Convective-diffusion deposition velocity on a wafer in stagnation flow

PROBLEM

Cleanroom air flows down onto a horizontal wafer that lies face up. The air carries silica spheres, which reach the wafer by Brownian diffusion. Air and silica are represented by a model gas and model spheres with assumed parameters, so all numerical results are those of the model.

Conventions. r is the distance from the wafer axis and z the height above the wafer. The gas velocity has radial component u and vertical component w; w < 0 means motion towards the wafer. c is the mean number of particles per volume, c∞ its value far above the wafer. The flux j counts the particles arriving per area and time and is positive towards the wafer. The deposition velocity is defined as v = j/c∞.

Given:
• wafer diameter 2R = 300 mm
• particle diameter d = 50 nm
• temperature T = 293 K
• concentration c∞ = 1000 m⁻³
• exposure time t = 3600 s
• acceleration of gravity g = 9.81 m/s²

Assumed parameters of the model:
• strain rate of the outer flow a = 2 s⁻¹
• gas viscosity μ = 1.8 × 10⁻⁵ Pa s
• gas density ρ = 1.2 kg/m³
• mean free path in the gas ℓ = 65 nm
• particle density ρ_p = 2000 kg/m³
• slip constants A₁ = 1.25, A₂ = 0.4, A₃ = 1.1

Assumed drag law. A force K moves a particle relative to the gas with velocity BK. The mobility B is that of Stokes with a slip factor C_c:

B = C_c/(3πμd),   C_c = 1 + Kn [A₁ + A₂ exp(−A₃/Kn)],   Kn = 2ℓ/d.   (1)

Premises:
P1. The flow is steady, laminar, incompressible and axisymmetric, without swirl. T, μ and ρ are constant. The gas does not slip at the wafer.
P2. The wafer is part of an unbounded plane z = 0, so the model has no edge. Outside the viscous layer the radial velocity is u = ar at every r.
P3. The particles are dilute and uncharged and are treated as points without inertia. They move with the gas and diffuse; they neither interact nor alter the flow. Gravity acts on them in part (g) and is left out before.
P4. A particle that touches the plane stays there: c = 0 at z = 0. Far above the plane c → c∞. The concentration field is steady.

Tasks:
(a) Find the diffusion coefficient D and the Schmidt number Sc = ν/D, where ν = μ/ρ.
(b) Find the gas velocity close to the wafer.
(c) Solve for the concentration and show that v is the same at every point of the wafer.
(d) Derive the limiting form v_d of the deposition velocity for Sc ≫ 1.
(e) Evaluate v_d, the concentration profile and the mean number of particles collected in the time t.
(f) Find the first correction for finite Sc.
(g) Add gravitational settling, and repeat the calculation for diameters d/2, 2d, 4d and 8d.

SOLUTION

(a) Diffusion coefficient and Schmidt number

Knudsen number and slip factor, from (1):

Kn = 2 × 65 nm / 50 nm = 2.60,   C_c = 4.93.

Mobility:

B = 4.93 / (3π × 1.8 × 10⁻⁵ Pa s × 5.00 × 10⁻⁸ m) = 5.81 × 10¹¹ m/(N s).

The Einstein relation for dilute particles in a gas at temperature T, with k_B the Boltzmann constant, gives

D = k_B T B = 4.05 × 10⁻²¹ J × 5.81 × 10¹¹ m/(N s) = 2.35 × 10⁻⁹ m²/s.

Kinematic viscosity and Schmidt number:

ν = 1.8 × 10⁻⁵ Pa s / (1.2 kg/m³) = 1.50 × 10⁻⁵ m²/s,

Sc = (1.50 × 10⁻⁵ m²/s) / (2.35 × 10⁻⁹ m²/s) = 6380.

The condition Sc ≫ 1 of part (d) is met.

(b) Flow field

Let p be the pressure with its hydrostatic part removed. Under P1 the continuity equation and the radial Navier–Stokes equation are

(1/r) ∂(ru)/∂r + ∂w/∂z = 0,   (2)

u ∂u/∂r + w ∂u/∂z = −(1/ρ) ∂p/∂r + ν [∂²u/∂r² + (1/r) ∂u/∂r − u/r² + ∂²u/∂z²].   (3)

From a and ν form the viscous length δ and the scaled height η:

δ = (ν/a)^(1/2),   η = z/δ.

A prime denotes d/dη. Try

u = a r f′(η),   w = −2aδ f(η).   (4)

Then (1/r) ∂(ru)/∂r = 2af′ and ∂w/∂z = −2af′, so (2) holds for any f.

Pressure. Since w does not depend on r, the vertical Navier–Stokes equation reads w ∂w/∂z = −(1/ρ) ∂p/∂z + ν ∂²w/∂z². Hence ∂p/∂z is independent of r, and so ∂p/∂r is independent of z. It may be evaluated in the outer flow, where u = ar and the viscous terms of (3) vanish:

−(1/ρ) ∂p/∂r = a²r.

Insert (4) in (3). The left side is a²r (f′² − 2ff″). The first three viscous terms cancel, because u is linear in r. The last is νar f‴/δ² = a²r f‴. Division by a²r leaves

f‴ + 2ff″ + 1 − f′² = 0.   (5)

Boundary conditions: f(0) = 0 (no flow through the wafer), f′(0) = 0 (no slip), and f′ → 1, f″ → 0 for η → ∞ (outer flow without shear).

Behaviour at the wall. Define

s = f″(0),   Φ(η) = ∫₀^η f(η₁) dη₁.

At η = 0, (5) gives f‴(0) = −1. Differentiate (5). The terms 2f′f″ cancel, which leaves f⁗ + 2ff‴ = 0. One integration gives

f‴ = −exp(−2Φ).   (6)

Two consequences follow.

• f‴ < 0, so f″ falls towards its limit 0 and is positive. Thus s > 0, and f′, f and Φ are positive and increasing for η > 0.
• Φ is of order η³ at the wall, so f‴ = −1 + O(η³).

Integrate the last relation from the wall:

f = sη²/2 − η³/6 + O(η⁶),   Φ = sη³/6 − η⁴/24 + O(η⁷).   (7)

The number s is fixed by the outer condition and is found by shooting. Start (5) at the wall with a trial value of s and advance in steps of 1/2, each with the Taylor polynomial of tenth order. Impose f″ = 0 at η = 4.

trial s = 1.31:   f″(4) = −0.0030
trial s = 1.32:   f″(4) = 0.012

Linear interpolation to f″(4) = 0 gives

s = 1.312.

The same interpolation gives f′(4) = 1.000, in agreement with the condition f′ → 1.

By (4) and (7), the leading terms of the velocity for z ≪ δ are

u = a s r z/δ,   w = −a s z²/δ.   (8)

The radial velocity grows in proportion to r. The velocity towards the wafer is the same at every r and vanishes quadratically at the surface.

(c) Concentration field and uniformity

The particle flux is the sum of convection with the gas and diffusion by Fick's law. In the steady state its divergence vanishes. With (2),

u ∂c/∂r + w ∂c/∂z = D [(1/r) ∂/∂r (r ∂c/∂r) + ∂²c/∂z²].   (9)

Neither w nor the boundary values of P4 contain r. Therefore put c = c∞ θ(η). The radial derivatives drop out, and u with them. What remains is −2af θ′ = (D/δ²) θ″. Since aδ²/D = ν/D = Sc,

θ″ + 2 Sc f θ′ = 0,   θ(0) = 0,   θ(∞) = 1.   (10)

This is a first-order linear equation for θ′, with solution θ′ = θ′(0) exp(−2 Sc Φ). Integrate again and use both boundary values:

θ(η) = (1/I) ∫₀^η exp(−2 Sc Φ) dη₁,   I = ∫₀^∞ exp(−2 Sc Φ) dη.   (11)

The integral I converges because Φ grows as η²/2 at large η.

At the wafer w = 0, so the flux is diffusive. The upward diffusive flux is −D ∂c/∂z, and j is counted downwards:

j = D ∂c/∂z at z = 0, that is, j = D c∞ θ′(0)/δ.

With θ′(0) = 1/I,

v = D/(δ I).   (12)

I is a function of Sc, and δ is a constant. No factor in (12) depends on r. Under P1 to P4 the deposition velocity is uniform over the wafer at any Schmidt number, and it is independent of the wafer radius.

(d) Limit of large Schmidt number

By (7) the exponent in (11) is

2 Sc Φ = Sc s η³/3 − Sc η⁴/12 + O(Sc η⁷).

Rescale the height so that the first term has coefficient 1:

η = λξ,   λ = [3/(s Sc)]^(1/3).

With Sc λ³ = 3/s the exponent becomes

2 Sc Φ = ξ³ − λξ⁴/(4s) + O(λ⁴ξ⁷).   (13)

Φ is increasing and convex, so the integrand of I, once small, keeps falling at least exponentially. The integral is therefore set by ξ of order 1, that is, by η of order λ. For Sc → ∞, λ → 0 and the exponent tends to ξ³. The particles are depleted in a layer of thickness

L = λδ = δ [3/(s Sc)]^(1/3),   ξ = z/L,   (14)

which lies deep inside the viscous layer, where (8) applies. By (8) and (14), |w| L/D = 3 at z = L: at this height the convective velocity and the diffusive velocity D/L are of the same order.

The integrals needed from here on follow from the substitution y = ξ³ in the definition of the gamma function:

M_n = ∫₀^∞ ξⁿ exp(−ξ³) dξ = Γ((n + 1)/3)/3.   (15)

In particular M₀ = Γ(4/3) = 0.8930, M₁ = Γ(2/3)/3, M₂ = 1/3 and M₄ = Γ(5/3)/3.

To leading order I = λ Γ(4/3). Equation (12) becomes

v_d = D/[Γ(4/3) L] = [(s/3)^(1/3)/Γ(4/3)] (D/δ) Sc^(1/3).   (16)

Insert δ = (ν/a)^(1/2) and Sc = ν/D. The powers of ν combine to −1/2 + 1/3 = −1/6, those of D to 1 − 1/3 = 2/3:

v_d = C a^(1/2) ν^(−1/6) D^(2/3),   C = (s/3)^(1/3)/Γ(4/3) = 0.850.   (17)

Range of validity: P1 to P4, no gravity, and Sc ≫ 1. In the same limit the profile (11) is

c/c∞ = θ = [1/Γ(4/3)] ∫₀^(z/L) exp(−ξ³) dξ.   (18)

Check by a particle balance. Take a cylinder of radius r standing on the wafer. The deficit c∞ − c is produced at its base at the rate πr²j. It vanishes far above the wafer and has no radial gradient, so it leaves by convection through the side:

πr² j = 2πr ∫₀^∞ u (c∞ − c) dz.

Insert u from (8). Both sides are proportional to r², and

j/c∞ = (2asL²/δ) ∫₀^∞ ξ (1 − θ) dξ.

Integration by parts with (18) turns the integral into M₂/[2Γ(4/3)] = 1/[6Γ(4/3)]. With asL²/δ = 3D/L this gives j/c∞ = D/[Γ(4/3) L], which is (16).

(e) Numbers

Viscous length:

δ = (1.50 × 10⁻⁵ m²/s / 2 s⁻¹)^(1/2) = 2.74 mm.

Depleted layer:

λ = [3/(1.312 × 6380)]^(1/3) = 0.0710,

L = 0.0710 × 2.74 mm = 0.195 mm.

The three factors of (17):

a^(1/2) = 1.41 s^(−1/2),
ν^(−1/6) = 6.37 m^(−1/3) s^(1/6),
D^(2/3) = 1.77 × 10⁻⁶ m^(4/3) s^(−2/3).

The powers of the metre add to −1/3 + 4/3 = 1 and those of the second to −1/2 + 1/6 − 2/3 = −1, so the product is a velocity:

v_d = 0.850 × 1.41 × 6.37 × 1.77 × 10⁻⁶ m/s = 1.35 × 10⁻⁵ m/s.

By (16) the same flux would cross a gas film at rest of thickness D/v_d = Γ(4/3) L = 0.174 mm with c = 0 on one side and c = c∞ on the other.

Concentration profile, from (18):

z/L     z in mm     c/c∞
1/4     0.049       0.279
1/2     0.097       0.543
1       0.195       0.904
3/2     0.292       0.995

Flux:

j = v_d c∞ = 1.35 × 10⁻⁵ m/s × 1000 m⁻³ = 0.0135 m⁻² s⁻¹.

The flux is uniform, so the mean number collected is flux times area times time. With πR² = 0.0707 m²,

N = j πR² t = 0.0135 m⁻² s⁻¹ × 0.0707 m² × 3600 s = 3.44.

The mean count reaches one particle after

t₁ = 1/(j πR²) = 1050 s.

By (17), N is proportional to c∞ t a^(1/2). At fixed concentration and exposure time, four times the strain rate doubles the count.

(f) First correction for finite Sc

Keep the second term of (13) and expand the exponential to first order in λ:

I = λ ∫₀^∞ exp(−ξ³) [1 + λξ⁴/(4s) + O(λ²)] dξ = λ M₀ [1 + ε + O(λ²)].

By (15),

ε = λM₄/(4sM₀) = λ Γ(5/3)/[12 s Γ(4/3)] = 0.0846 Sc^(−1/3).   (19)

Insert this in (12):

v = v_d [1 − ε + O(Sc^(−2/3))].   (20)

The correction lowers v: by (7) the true inflow is slower than the quadratic law (8). Here ε = 0.46 %, and

v = 1.348 × 10⁻⁵ m/s, against v_d = 1.354 × 10⁻⁵ m/s.

(g) Gravitational settling and particle size

Weight less buoyancy drives a particle downwards through the gas with the speed

v_s = B (ρ_p − ρ) g πd³/6.   (21)

For d = 50 nm,

v_s = 5.81 × 10¹¹ m/(N s) × 1.28 × 10⁻¹⁸ N = 7.46 × 10⁻⁷ m/s.

The vertical drift velocity of the particles is now w − v_s. Since v_s is constant, the drift field remains free of divergence and its vertical part remains independent of r. Equation (9) with c = c(z) becomes

D d²c/dz² = (w − v_s) dc/dz.

One integration shows that dc/dz is proportional to exp(−2 Sc Φ − v_s z/D). The settling flux v_s c vanishes at the wafer, where c = 0, so j = D dc/dz at z = 0 as before. The steps that led to (12) now give

v = D / ∫₀^∞ exp(−2 Sc Φ − v_s z/D) dz.   (22)

This too is uniform over the wafer. For Sc ≫ 1 put z = Lξ and replace 2 Sc Φ by ξ³:

v = D/[L Q(β)],   Q(β) = ∫₀^∞ exp(−ξ³ − βξ) dξ,   β = v_s L/D.   (23)

Bounds. For β > 0, dropping either term of the exponent enlarges the integral. Hence Q < Γ(4/3) and Q < 1/β, which means v > v_d and v > v_s.

Small β. Expansion of (23) with (15) gives Q = M₀ − βM₁ + O(β²). To first order in β,

v = v_d + κ v_s,   κ = M₁/M₀² = Γ(2/3)/[3 Γ(4/3)²] = 0.566.   (24)

Since κ < 1, weak settling adds less than the full settling speed to the deposition velocity. Here

β = 7.46 × 10⁻⁷ m/s × 1.95 × 10⁻⁴ m / (2.35 × 10⁻⁹ m²/s) = 0.0617,

and settling raises v by κv_s/v_d = 3.1 %.

The corrections (20) and (24) are first-order terms of the same integral (22), so to this order they add:

v = v_d (1 − ε) + κ v_s = 1.39 × 10⁻⁵ m/s.   (25)

Other diameters. The flow, and with it δ and s, does not depend on the particles. By (1) and (17), v_d is proportional to (C_c/d)^(2/3). By (1) and (21), v_s is proportional to C_c d². The table gives v_d from (17), v_s from (21) and v from (23) by quadrature, without the correction ε. Sc ≫ 1 holds in every row.

d in nm    Sc    v_d in m/s    v_s in m/s    v in m/s
25    1710    3.25 × 10⁻⁵    3.47 × 10⁻⁷    3.27 × 10⁻⁵
50    6380    1.35 × 10⁻⁵    7.46 × 10⁻⁷    1.40 × 10⁻⁵
100    2.21 × 10⁴    5.91 × 10⁻⁶    1.72 × 10⁻⁶    6.93 × 10⁻⁶
200    6.76 × 10⁴    2.80 × 10⁻⁶    4.50 × 10⁻⁶    5.90 × 10⁻⁶
400    1.78 × 10⁵    1.47 × 10⁻⁶    1.37 × 10⁻⁵    1.37 × 10⁻⁵

Down the table v_d falls and v_s rises. The two are equal at d = 165 nm. Among the five sizes, v is smallest at 200 nm.

Compared with its two limits v_d and v_s, the deposition velocity v from (23) is larger at every diameter, as the figure shows for a = 2 s⁻¹, ρ_p = 2000 kg/m³ and the same model gas at T = 293 K. It follows v_d for small particles, which arrive by diffusion, and v_s for large ones, which settle. Between the two regimes v passes through a broad minimum near the crossing at d = 165 nm.

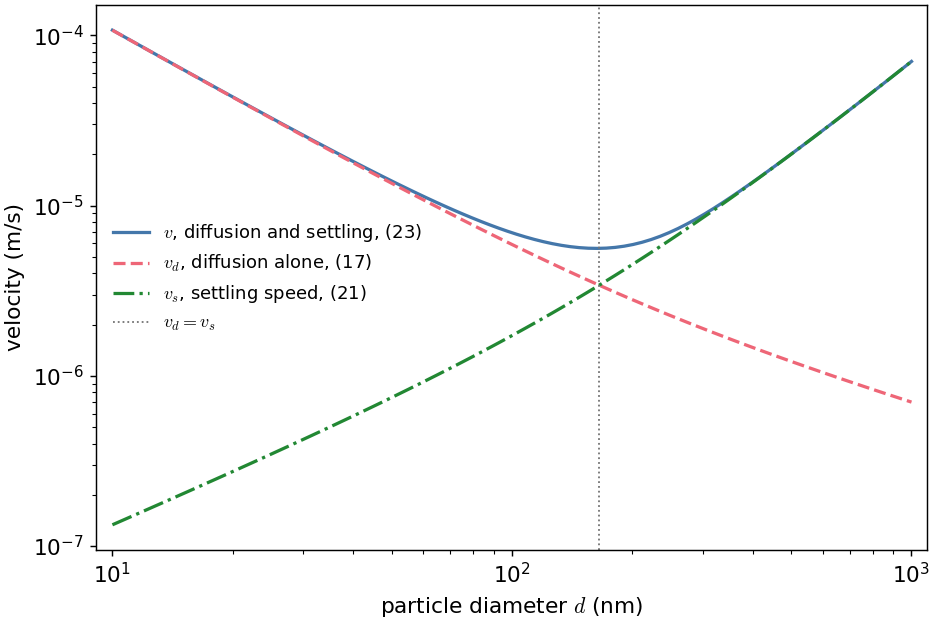

ANSWER

Under P1 to P4, for Sc ≫ 1 and without gravity, the deposition velocity is uniform over the wafer and equals

v_d = 0.850 a^(1/2) ν^(−1/6) D^(2/3).

For the model spheres of diameter 50 nm, D = 2.35 × 10⁻⁹ m²/s, Sc = 6380 and v_d = 1.35 × 10⁻⁵ m/s. The 300 mm wafer collects on average 3.44 particles in 3600 s. With the first-order corrections for finite Sc and for settling, v = 1.39 × 10⁻⁵ m/s and the mean count is 3.54.